\paragraph{``The edge has a power spectral density.''}
Let $w(x)$ be the deviation of a resist edge from its mean position, at the coordinate $x$ along the line. Three premises give this phrase its content. The mean of $w$ is zero. The autocovariance $R(\tau)=\mathrm{E}[w(x)\,w(x+\tau)]$ depends on the separation $\tau$ and not on $x$. And $R$ has a two-sided spectral density $\mathrm{PSD}(f)$, defined by
\begin{equation}
R(\tau)=\int_{-\infty}^{\infty}\mathrm{PSD}(f)\,e^{2\pi i f\tau}\,df .
\label{eq:def}
\end{equation}
Here $f$ is the spatial frequency in cycles per unit length, and it takes both signs. The model to be normalized is
\begin{equation}
\mathrm{PSD}(f)=\frac{P_0}{\left[1+(2\pi f\xi)^2\right]^{H+1/2}},\qquad P_0>0,\ \xi>0,\ H>0,
\label{eq:model}
\end{equation}
with correlation length $\xi$ and roughness exponent $H$. The claim is that the edge variance $\sigma^2=\mathrm{E}[w^2]$ fixes the plateau:
\begin{equation}
P_0=2\sqrt{\pi}\,\sigma^2\xi\,\frac{\Gamma(H+\frac12)}{\Gamma(H)} .
\label{eq:result}
\end{equation}

\paragraph{``Such a process exists.''}
A covariance must give every weighted sum of edge deviations a nonnegative variance. For real weights $c_j$ and positions $x_j$, equation \eqref{eq:def} gives
\begin{equation}
\sum_{j,k}c_jc_k R(x_j-x_k)=\int_{-\infty}^{\infty}\mathrm{PSD}(f)\,\Bigl|\sum_j c_j e^{2\pi i f x_j}\Bigr|^2df\ \ge 0 ,
\end{equation}
because the model PSD is nonnegative. It is also even in $f$, so $R$ is real. Once the PSD is shown to be integrable, $R$ is therefore an admissible covariance, and a zero-mean Gaussian process with this covariance exists. The normalization itself uses the second moment of $w$ and needs no Gaussian premise.

\paragraph{``The area under the PSD is the variance.''}
Set $\tau=0$ in \eqref{eq:def}. The exponential becomes 1, and the left side becomes $R(0)=\mathrm{E}[w(x)^2]$. Hence
\begin{equation}
\sigma^2=\int_{-\infty}^{\infty}\mathrm{PSD}(f)\,df .
\label{eq:area}
\end{equation}
No factor $1/(2\pi)$ stands before the integral, because $f$ counts cycles and not radians. The units follow from the same line: $\sigma^2$ is a length squared and $df$ is an inverse length, so the PSD and $P_0$ are lengths cubed. The right side of \eqref{eq:result} has this dimension through $\sigma^2\xi$, since the Gamma functions are pure numbers.

\paragraph{``With $H>0$.''}
This condition decides whether the area is finite. Write $u=2\pi f\xi$ and $s=H+\frac12$. For $u\ge1$ we have $u^2\le 1+u^2\le 2u^2$, so for $s>0$
\begin{equation}
2^{-s}u^{-2s}\le(1+u^2)^{-s}\le u^{-2s}.
\label{eq:bounds}
\end{equation}
Since $2s=2H+1$, the upper bound has the integral
\begin{equation}
\int_1^{U}u^{-2H-1}\,du=\frac{1-U^{-2H}}{2H}\ \longrightarrow\ \frac1{2H}\qquad(U\to\infty,\ H>0).
\end{equation}
The integrand is bounded by 1 on $0\le u\le1$ and is even in $u$, so the whole area is finite for $H>0$. For $-\frac12<H\le0$, the lower bound in \eqref{eq:bounds} decays no faster than a multiple of $1/u$, and the area diverges. For $H\le-\frac12$ the integrand is at least 1 everywhere, and the area diverges again. Thus $H>0$ is both necessary and sufficient for a finite variance. The normalization does not require $H<1$; that restriction enters below, where $H$ is read as a scaling exponent of the edge.

\paragraph{``Rescale the frequency.''}
With $u=2\pi f\xi$ we have $df=du/(2\pi\xi)$. Because $\xi>0$, the limits $f=\pm\infty$ go over into $u=\pm\infty$ in the same order. Equation \eqref{eq:area} becomes
\begin{equation}
\sigma^2=\frac{P_0}{2\pi\xi}\,I(s),\qquad I(s)=\int_{-\infty}^{\infty}\frac{du}{(1+u^2)^s},\qquad s=H+\tfrac12 .
\label{eq:scaled}
\end{equation}
The correlation length has left the integral. What remains is a pure number that depends on $H$.

\paragraph{``The integral is a ratio of Gamma functions.''}
Start from the definition of the Gamma function,
\begin{equation}
\Gamma(s)=\int_0^\infty v^{s-1}e^{-v}\,dv,\qquad s>0,
\end{equation}
and substitute $v=bt$ with a constant $b>0$. The factor $v^{s-1}dv$ becomes $b^s t^{s-1}dt$, and division by $b^s\Gamma(s)$ gives
\begin{equation}
b^{-s}=\frac1{\Gamma(s)}\int_0^\infty t^{s-1}e^{-bt}\,dt .
\label{eq:schwinger}
\end{equation}
Take $b=1+u^2$ and insert the result in $I(s)$:
\begin{equation}
I(s)=\frac1{\Gamma(s)}\int_{-\infty}^{\infty}du\int_0^\infty dt\;t^{s-1}e^{-t}e^{-tu^2}.
\end{equation}
The power has been replaced by a weighted sum of Gaussians in $u$, each of which can be integrated.

\paragraph{``Interchange the integrations.''}
The integrand $t^{s-1}e^{-t}e^{-tu^2}$ is nonnegative and continuous for $t>0$. Tonelli's theorem therefore permits either order of integration. The inner integral is then a Gaussian one, whose value follows from its square in polar coordinates:
\begin{equation}
\left(\int_{-\infty}^{\infty}e^{-tu^2}du\right)^2=2\pi\int_0^\infty r\,e^{-tr^2}dr=\frac{\pi}{t}.
\end{equation}
The integral is positive, so it equals the positive root $\sqrt{\pi/t}$. Hence
\begin{equation}
I(s)=\frac{\sqrt\pi}{\Gamma(s)}\int_0^\infty t^{s-3/2}e^{-t}\,dt=\sqrt\pi\,\frac{\Gamma(s-\frac12)}{\Gamma(s)} .
\label{eq:I}
\end{equation}
The last step reads the exponent as $s-\frac32=(s-\frac12)-1$. It needs $s-\frac12>0$, which is the condition $H>0$ found above. With $s=H+\frac12$,
\begin{equation}
I(H+\tfrac12)=\sqrt\pi\,\frac{\Gamma(H)}{\Gamma(H+\frac12)} .
\label{eq:IH}
\end{equation}

\paragraph{``Solving for $P_0$.''}
Equation \eqref{eq:scaled} gives $P_0=2\pi\xi\sigma^2/I$. Inserting \eqref{eq:IH} turns the Gamma ratio upside down and leaves $2\pi/\sqrt\pi=2\sqrt\pi$ in front:
\begin{equation}
P_0=\frac{2\pi\xi\sigma^2}{\sqrt\pi}\,\frac{\Gamma(H+\frac12)}{\Gamma(H)}=2\sqrt{\pi}\,\sigma^2\xi\,\frac{\Gamma(H+\frac12)}{\Gamma(H)} .
\end{equation}
This is \eqref{eq:result}. The normalized model is
\begin{equation}
\mathrm{PSD}(f)=2\sqrt{\pi}\,\sigma^2\xi\,\frac{\Gamma(H+\frac12)}{\Gamma(H)}\left[1+(2\pi f\xi)^2\right]^{-(H+1/2)} .
\end{equation}

\paragraph{``Check the prefactor.''}
Two values of $H$ allow a check without the Gamma representation. For $H=\frac12$ the shape integral is $I(1)=\int du/(1+u^2)=\pi$, so \eqref{eq:scaled} gives $P_0=2\sigma^2\xi$. Formula \eqref{eq:result} gives the same, since $\Gamma(1)=1$ and $\Gamma(\frac12)=\sqrt\pi$. This case belongs to the exponential covariance $\sigma^2e^{-|\tau|/\xi}$, whose Fourier transform is
\begin{equation}
2\sigma^2\int_0^\infty e^{-\tau/\xi}\cos(2\pi f\tau)\,d\tau=\frac{2\sigma^2\xi}{1+(2\pi f\xi)^2}.
\end{equation}
For $H=1$ the antiderivative of $(1+u^2)^{-3/2}$ is $u/\sqrt{1+u^2}$, which runs from $-1$ to $1$. Thus $I(\frac32)=2$ and $P_0=\pi\sigma^2\xi$. Formula \eqref{eq:result} agrees, since $\Gamma(\frac32)=\sqrt\pi/2$.

\paragraph{``The plateau depends on $H$.''}
For each $u\ne0$ the integrand $(1+u^2)^{-s}$ falls as $s$ grows. So $I$ falls with $H$, and $P_0=2\pi\xi\sigma^2/I$ rises with $H$ at fixed $\sigma$ and $\xi$. In particular, $P_0>2\sigma^2\xi$ for $H>\frac12$, and $P_0<2\sigma^2\xi$ for $H<\frac12$. The prefactor $2\sigma^2\xi$ of the exponential covariance therefore cannot be carried over to another exponent while $\sigma$ keeps its meaning as the standard deviation.

\paragraph{``Raising $\xi$ raises the PSD.''}
This holds for the plateau, where $P_0\propto\xi$ at fixed $\sigma$ and $H$. The high-frequency tail moves the other way. For $2\pi f\xi\to\infty$ at positive $f$, the 1 in the bracket drops out of the leading term, and
\begin{equation}
\mathrm{PSD}(f)\sim P_0\,(2\pi f\xi)^{-(2H+1)}\ \propto\ \sigma^2\,\xi^{-2H}f^{-(2H+1)} .
\end{equation}
A longer correlation length thus moves variance from high to low frequencies, while \eqref{eq:area} keeps the total area fixed. The exponent of the bracket is $H+\frac12$, but the logarithmic slope of the tail is $-(2H+1)$, because the bracket grows as $f^2$.

At which frequencies does a longer correlation length raise the PSD, and at which does it lower it? The figure shows the two-sided PSD at positive $f$ for three assumed values of $\xi$, with the assumed exponent $H=$ 0.6 and the assumed standard deviation $\sigma=$ 1.2 nm held fixed. As $\xi$ grows, the plateau rises and the tail falls, so the curves cross between the two regions.

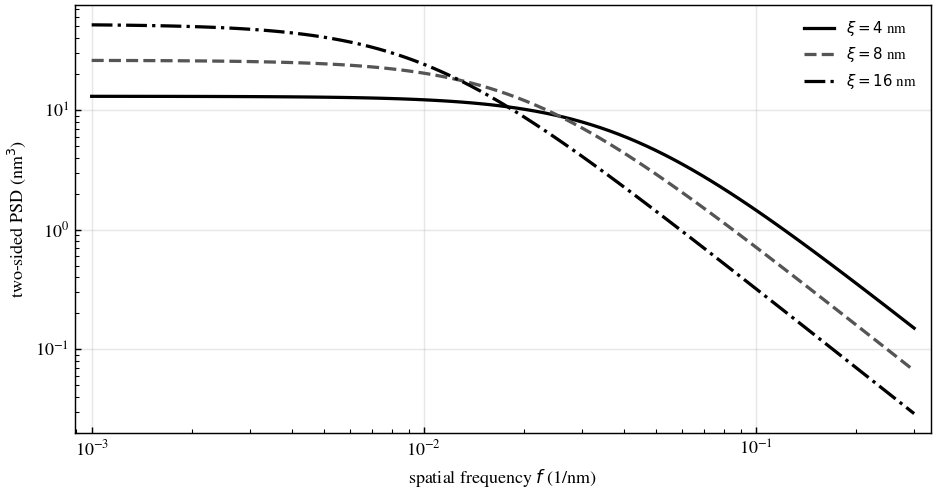

\paragraph{``One-sided, two-sided, angular.''}
A change of convention changes the prefactor and leaves $\sigma^2$ alone. Let the one-sided density be $G(f)=2\,\mathrm{PSD}(f)$ for $f>0$, so that $\sigma^2=\int_0^\infty G\,df$. Its plateau is
\begin{equation}
G_0=2P_0=4\sqrt\pi\,\sigma^2\xi\,\frac{\Gamma(H+\frac12)}{\Gamma(H)} .
\end{equation}
Let the density in the angular wavenumber $k=2\pi f$ be $S(k)$, with $\sigma^2=\int_{-\infty}^{\infty}S(k)\,dk$. Equal variance in corresponding intervals means $S(k)\,dk=\mathrm{PSD}(f)\,df$, so $S(0)=P_0/(2\pi)$. If roughness is stated as $r=3\sigma$, then $\sigma^2=r^2/9$ goes into \eqref{eq:result}.

\paragraph{``In real space.''}
The Gamma representation also gives the covariance. Insert \eqref{eq:schwinger}, with $b=1+(2\pi f\xi)^2$ and $s=H+\frac12$, in \eqref{eq:def}. The order of integration may be changed by Fubini's theorem, since the absolute value of the integrand has the finite integral already computed. The required transform is
\begin{equation}
g(\tau)=\int_{-\infty}^{\infty}e^{-af^2}\cos(2\pi f\tau)\,df=\sqrt{\frac{\pi}{a}}\;e^{-\pi^2\tau^2/a},\qquad a>0 .
\end{equation}
To prove it, differentiate under the integral and integrate by parts. This gives $g'(\tau)=-(2\pi^2\tau/a)\,g(\tau)$, and the Gaussian integral supplies $g(0)=\sqrt{\pi/a}$. With $a=4\pi^2\xi^2t$ and with \eqref{eq:result} for $P_0$,
\begin{equation}
R(\tau)=\frac{\sigma^2}{\Gamma(H)}\int_0^\infty t^{H-1}\exp\!\left(-t-\frac{\tau^2}{4\xi^2t}\right)dt .
\label{eq:R}
\end{equation}
At $\tau=0$ the integral is $\Gamma(H)$, and $R(0)=\sigma^2$ returns.

\paragraph{``$H$ is the roughness exponent.''}
The name is justified by the height-difference function $D(\tau)=\mathrm{E}[(w(x+\tau)-w(x))^2]=2\sigma^2-2R(\tau)$. Take $0<H<1$ and $\tau>0$, put $\epsilon=\tau^2/(4\xi^2)$, and substitute $t=\epsilon v$ in \eqref{eq:R}:
\begin{equation}
D(\tau)=\frac{2\sigma^2}{\Gamma(H)}\,\epsilon^{H}\int_0^\infty v^{H-1}e^{-\epsilon v}\left(1-e^{-1/v}\right)dv .
\end{equation}
The integrand is bounded by $v^{H-1}\min(1,1/v)$, which is integrable for $0<H<1$. Dominated convergence then allows $\epsilon\to0$ inside the integral. With $y=1/v$ and an integration by parts, whose boundary terms vanish for $0<H<1$,
\begin{equation}
\int_0^\infty y^{-H-1}(1-e^{-y})\,dy=\frac1H\int_0^\infty y^{-H}e^{-y}\,dy=\frac{\Gamma(1-H)}{H} .
\end{equation}
Since $H\,\Gamma(H)=\Gamma(1+H)$, the result is
\begin{equation}
D(\tau)\sim2\sigma^2\,\frac{\Gamma(1-H)}{\Gamma(1+H)}\left(\frac{\tau}{2\xi}\right)^{2H}\qquad(\tau\to0).
\end{equation}
The root-mean-square height difference across a short distance $\tau$ therefore scales as $\tau^H$.

\paragraph{``$P_0$ is the zero-frequency value.''}
It is also the area under the covariance. Integrate \eqref{eq:R} over $\tau$, exchanging the order by Tonelli's theorem. The Gaussian in $\tau$ contributes $2\xi\sqrt{\pi t}$, so
\begin{equation}
\int_{-\infty}^{\infty}R(\tau)\,d\tau=\frac{2\sqrt\pi\,\sigma^2\xi}{\Gamma(H)}\int_0^\infty t^{H-1/2}e^{-t}\,dt=P_0 .
\end{equation}
This area governs the average edge position over a line segment. Let $M=L^{-1}\int_0^Lw\,dx$. Its variance is a double integral of $R(x-x')$ over the square of side $L$. Collecting the points of equal separation $\tau$ gives
\begin{equation}
\mathrm{Var}(M)=\frac1L\int_{-L}^{L}\left(1-\frac{|\tau|}{L}\right)R(\tau)\,d\tau<\frac{P_0}{L} .
\end{equation}
The inequality holds because $R$ is positive by \eqref{eq:R}. For $L\to\infty$, dominated convergence gives $L\,\mathrm{Var}(M)\to P_0$. The plateau thus sets the placement variance of long segments.

\paragraph{``Integrate over all frequencies.''}
The word ``all'' matters when $\sigma^2$ is taken from a band $|f|\le f_c$. With $U=2\pi f_c\xi$, the fraction of the variance outside the band is
\begin{equation}
\eta=\frac{2}{I}\int_U^\infty\frac{du}{(1+u^2)^{H+1/2}}<\frac{U^{-2H}}{H\,I}=\frac{\Gamma(H+\frac12)}{\sqrt\pi\,\Gamma(H+1)}\,U^{-2H} .
\end{equation}
The inequality replaces $1+u^2$ by the smaller $u^2$. The band variance is $(1-\eta)\sigma^2$. If it is put in place of $\sigma^2$ in \eqref{eq:result}, the plateau comes out too low by the factor $1-\eta$.

\paragraph{``The same formula holds for line width.''}
Let the two edges of a line be uncorrelated, and let both have the PSD \eqref{eq:model}. The width deviation is the difference $w_2-w_1$, so its cross terms vanish and its covariance is $2R(\tau)$. Its PSD and its variance are both doubled. Equation \eqref{eq:result} then holds for the width as well, with the width variance $2\sigma^2$ on the right and the width plateau $2P_0$ on the left.

\paragraph{``Put in numbers.''}
Take a model edge in a metal-oxide resist with assumed exponent $H=$ 0.6, assumed correlation length $\xi=$ 8 nm and assumed standard deviation $\sigma=$ 1.2 nm. The Gamma functions are $\Gamma(H+\frac12)=$ 0.9514 and $\Gamma(H)=$ 1.489. Equation \eqref{eq:result} gives the two-sided plateau
\begin{center}
$P_0=$ 26.1 nm$^3$.
\end{center}
The prefactor $2\sigma^2\xi$, which belongs to $H=\frac12$, would give 23.0 nm$^3$. With the assumed exponent it would reproduce a variance of 1.27 nm$^2$ instead of the required 1.44 nm$^2$. At the spatial period $2\pi\xi=$ 50.3 nm the bracket in \eqref{eq:model} equals 2, and the PSD has fallen to $2^{-(H+1/2)}P_0=$ 12.2 nm$^3$. These values are those of the model edge with the three assumed parameters.